# Isolated dopants and pairs in a randomly occupied layer

**The result.** One dopant cycle places Si on a fraction $p$ of the cation sites of a single layer in an HfO$_2$ film. For independent occupation of a square lattice, the fraction of dopants with no dopant as nearest neighbour, and the fraction that belong to clusters of exactly two, are

$$f_1=(1-p)^4,\qquad f_2=4p\,(1-p)^6 .$$

**The premises.**

1. The cation sites of the doped layer form a square lattice of $N=L\times L$ sites with periodic edges and $L\ge 5$. This is a model of the layer.
2. Each site holds Si with probability $p$ and Hf with probability $q=1-p$, independently of all other sites, with $0<p<1$.
3. The cation layers directly above and below hold no Si.
4. Two sites are neighbours if they are one lattice step apart along a row or a column. A cluster is a maximal set of dopants connected through such steps.

---

### Comment 1, on "a fraction $p$ of the cation sites"

The $p$ in the formulas is the occupation of the doped layer, not the cation fraction of the film. Let one layer in every $m$ be doped, and let all layers have the same number of cation sites. The film then has the average Si fraction

$$x=\frac{pN}{mN}=\frac{p}{m}.$$

Since $(1-p)^4$ falls as $p$ rises, putting $x$ in place of $p$ overstates the isolated fraction whenever $m>1$. Dilution by undoped layers lowers $x$ and leaves the arrangement inside the doped layer as it was.

Premise 3 also settles what happens out of the plane. A site directly above or below a dopant is free of Si with probability 1, so including it among the neighbours would multiply $f_1$ and $f_2$ by 1. Only sites in the plane matter.

### Comment 2, on "the fraction of dopants"

Three quantities are easily confused: a number per site, a number per dopant and a number per cluster. Here the denominator is the number of dopants. Let $D$ be that number and let $D_1$ be the number of isolated dopants. By linearity of expectation,

$$\langle D\rangle=Np,\qquad \langle D_1\rangle=N\,P(\text{a given site holds an isolated dopant}).$$

The quotient of the two is

$$\frac{\langle D_1\rangle}{\langle D\rangle}=\frac{P(\text{occupied and isolated})}{P(\text{occupied})}=P(\text{isolated}\mid\text{occupied}).$$

The fraction of dopants is therefore a conditional probability: place a dopant at the origin and ask about its surroundings. The same argument holds for membership in a pair.

### Comment 3, on replacing a quotient of counts by a quotient of averages

In one actual layer the fraction is $D_1/D$, a quotient of random numbers. It approaches the quotient of averages as the layer grows, for the following reason.

Whether a site belongs to an isolated dopant or to a pair is decided by sites at most two steps away. For two sites more than four steps apart, the deciding sets do not overlap, so the two events are independent and their covariance is zero. A site has at most

$$1+4+8+12+16=41$$

sites within four steps, itself included. An indicator, which takes the values 0 and 1, has variance at most $1/4$, and by the Cauchy–Schwarz inequality the covariance of two indicators is at most $1/4$ as well. For either count $X$, of isolated dopants or of pair members,

$$\operatorname{Var}\!\left(\frac{X}{N}\right)\le\frac{1}{N^2}\,N\cdot 41\cdot\frac14=\frac{41}{4N}\longrightarrow 0 .$$

Chebyshev's inequality then gives $X/N\to\langle X\rangle/N$ in probability. The count $D$ is a sum of independent indicators, so $D/N\to p$ in the same sense. Because $p>0$, the quotient $X/D$ converges to the quotient of the averages.

### Comment 4, on $(1-p)^4$

Put a dopant at $(0,0)$. Its neighbours are $(1,0)$, $(-1,0)$, $(0,1)$ and $(0,-1)$, four different sites. By premise 2 the dopant at the origin does not change their occupation probabilities, and the four are independent of one another. All four are free of Si with probability

$$f_1=q\cdot q\cdot q\cdot q=(1-p)^4 .$$

There is no factor $p$, because the occupation of the origin is given. The number of isolated dopants per lattice site does carry that factor:

$$n_1=p\,(1-p)^4 .$$

### Comment 5, on "exactly two"

A dopant with exactly one occupied neighbour need not belong to a pair. It may be the end of a longer chain. Two conditions have to hold together:

- one of the four neighbours is occupied and the other three are empty;
- the occupied neighbour has no further dopant beside it.

The first condition alone has probability $4p\,q^3$, from four choices of the occupied neighbour that exclude one another. The second concerns three more sites, provided that none of them has been counted already. Comment 6 settles this point.

### Comment 6, on the exponent 6

Let the second dopant sit at $(1,0)$. The sites that must be empty are

$$\begin{aligned}
\text{next to }(0,0):&\quad(-1,0),\ (0,1),\ (0,-1),\\
\text{next to }(1,0):&\quad(2,0),\ (1,1),\ (1,-1).
\end{aligned}$$

All six are different, also with periodic edges, since $L\ge5$. The reason is that two adjacent sites of this lattice have no common neighbour. Their joint boundary therefore has $4+4-2=6$ sites, where the subtracted 2 stands for the two dopants themselves, each of which is a neighbour of the other.

Independence gives $p\,q^6$ for this one orientation. The four orientations exclude one another, because each demands that the other three neighbours of the origin be empty. Their probabilities add:

$$f_2=4\,p\,(1-p)^6 .$$

Compared with comment 5, a dopant with exactly one occupied neighbour belongs to a pair with probability

$$\frac{4p\,q^6}{4p\,q^3}=(1-p)^3 .$$

### Comment 7, on the factor 4 when pairs are counted instead of dopants

The same result follows from a count of pairs, and this route shows where a factor of 2 can go astray. Each site has four bonds and each bond joins two sites, so the lattice has $4N/2=2N$ bonds. A given bond carries an isolated pair with probability $p^2q^6$: two sites occupied, six empty. The number of pairs per lattice site is

$$n_2=2p^2(1-p)^6 .$$

Each pair contains two dopants, and there are $p$ dopants per site. Hence

$$f_2=\frac{2n_2}{p}=4p\,(1-p)^6 ,$$

in agreement with comment 6. The ratio of pairs to isolated dopants is $n_2/n_1=2p(1-p)^2$, whereas the ratio of dopants in pairs to isolated dopants is $f_2/f_1=4p(1-p)^2$.

### Comment 8, on what is left over

The two fractions do not add up to 1. The remainder,

$$f_{\ge3}=1-(1-p)^4-4p(1-p)^6,$$

is the fraction of dopants in clusters of three or more. Its expansion offers a test of both formulas. To second order in $p$,

$$(1-p)^4=1-4p+6p^2+\dots,\qquad 4p(1-p)^6=4p-24p^2+\dots,$$

so that $f_{\ge3}=18p^2+\dots$ The linear terms cancel, as they must: a cluster of three needs two dopants besides the one at the origin.

The coefficient 18 can be found independently by counting clusters of three.

- **Straight clusters** have two orientations, along a row or a column. Their boundary has 8 sites: one beyond each end and three along each side.
- **Bent clusters** have four orientations. For $(0,0)$, $(1,0)$, $(0,1)$ the boundary is $(-1,0)$, $(0,-1)$, $(2,0)$, $(1,-1)$, $(1,1)$, $(0,2)$, $(-1,1)$, which makes 7 sites. The site $(1,1)$ touches two of the dopants and counts once.

With three dopants per cluster and $p$ dopants per site,

$$f_3=\frac{3}{p}\left(2p^3q^8+4p^3q^7\right)=6p^2(1-p)^8+12p^2(1-p)^7 .$$

Its leading term is $(6+12)p^2=18p^2$. Larger clusters do not contribute at this order. If the origin belongs to a cluster of four or more, then some connected set of four sites that includes the origin is fully occupied. There are finitely many such sets, say $K$, so the probability is at most $Kp^3$. The two counts agree.

### Comment 9, on how the fractions depend on $p$

The isolated fraction falls steadily with $p$. The pair fraction first rises, because partners become available, and then falls, because pairs grow into larger clusters:

$$\frac{df_2}{dp}=4(1-p)^5(1-7p).$$

The derivative changes sign from plus to minus at $p=1/7$, where $f_2$ has its maximum.

$p$, the occupation of the doped layer, is the variable against which the fractions $f_1$, $f_2$ and $f_{\ge3}$ are plotted, with the maximum of $f_2$ marked. As $p$ rises, the share of dopants in clusters of three or more overtakes first the pair fraction and then the isolated fraction.

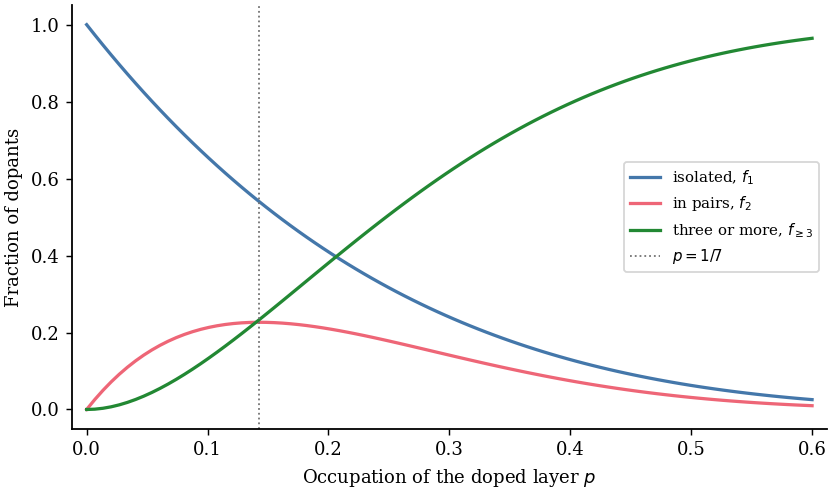

The expected number of pair members is below that of isolated dopants at every $p$. The ratio $f_2/f_1=4p(1-p)^2$ has the derivative $4(1-p)(1-3p)$, hence its largest value at $p=1/3$, and that value is

$$4\cdot\frac13\cdot\left(\frac23\right)^2=\frac{16}{27}<1 .$$

### Comment 10, on a dose that fixes the number of dopants

Premise 2 lets the number of dopants fluctuate. Suppose instead that the cycle places exactly $n$ Si atoms, with every arrangement on the $N$ sites equally likely. The occupations are then no longer independent, since a dopant on one site leaves fewer for the rest.

Given a dopant at the origin, $N-1$ sites remain, of which $N-n$ are empty. Drawing the four neighbours one after another gives

$$f_1^{(n)}=\prod_{j=0}^{3}\frac{N-n-j}{N-1-j}.$$

For a pair, the chosen neighbour is occupied with probability $(n-1)/(N-1)$. After that, $N-2$ sites remain, still with $N-n$ empty ones, and six of them must be empty:

$$f_2^{(n)}=4\,\frac{n-1}{N-1}\prod_{j=0}^{5}\frac{N-n-j}{N-2-j}.$$

Let $N\to\infty$ with $n/N=p$ held fixed. Each factor in the products tends to $1-p$, and $(n-1)/(N-1)$ tends to $p$. The number of factors does not grow with $N$, so the limits multiply:

$$f_1^{(n)}\to(1-p)^4,\qquad f_2^{(n)}\to4p(1-p)^6 .$$

For a large layer the result thus holds under either premise.

### Comment 11, a numerical illustration: Si in one HfO$_2$ dopant cycle

Let the dopant cycle fill a fraction $p$ = 0.20 of the cation sites in its layer. For absolute numbers, take a periodic patch with an assumed 10000 cation sites. The expected number of Si atoms in it is $Np$ = 2000.

| Surroundings of a Si atom | Formula | Fraction of Si atoms |
|---|---|---|
| no Si neighbour | $(1-p)^4$ | 0.4096 |
| in a cluster of exactly two | $4p(1-p)^6$ | 0.2097 |
| in a cluster of three or more | $1-f_1-f_2$ | 0.3807 |

The patch contains on average $Nn_1$ = 819 isolated Si atoms and $Nn_2$ = 210 pairs, the latter holding 419 Si atoms. Clusters of exactly three account for a fraction 0.1409 of the Si atoms, which is part of the last row.

A Si atom with exactly one Si neighbour belongs to a pair with probability $(1-p)^3$ = 0.512. The chosen occupation lies above $1/7$, so in this model a further increase of $p$ lowers both the isolated fraction and the pair fraction, and the share of Si in clusters of three or more grows.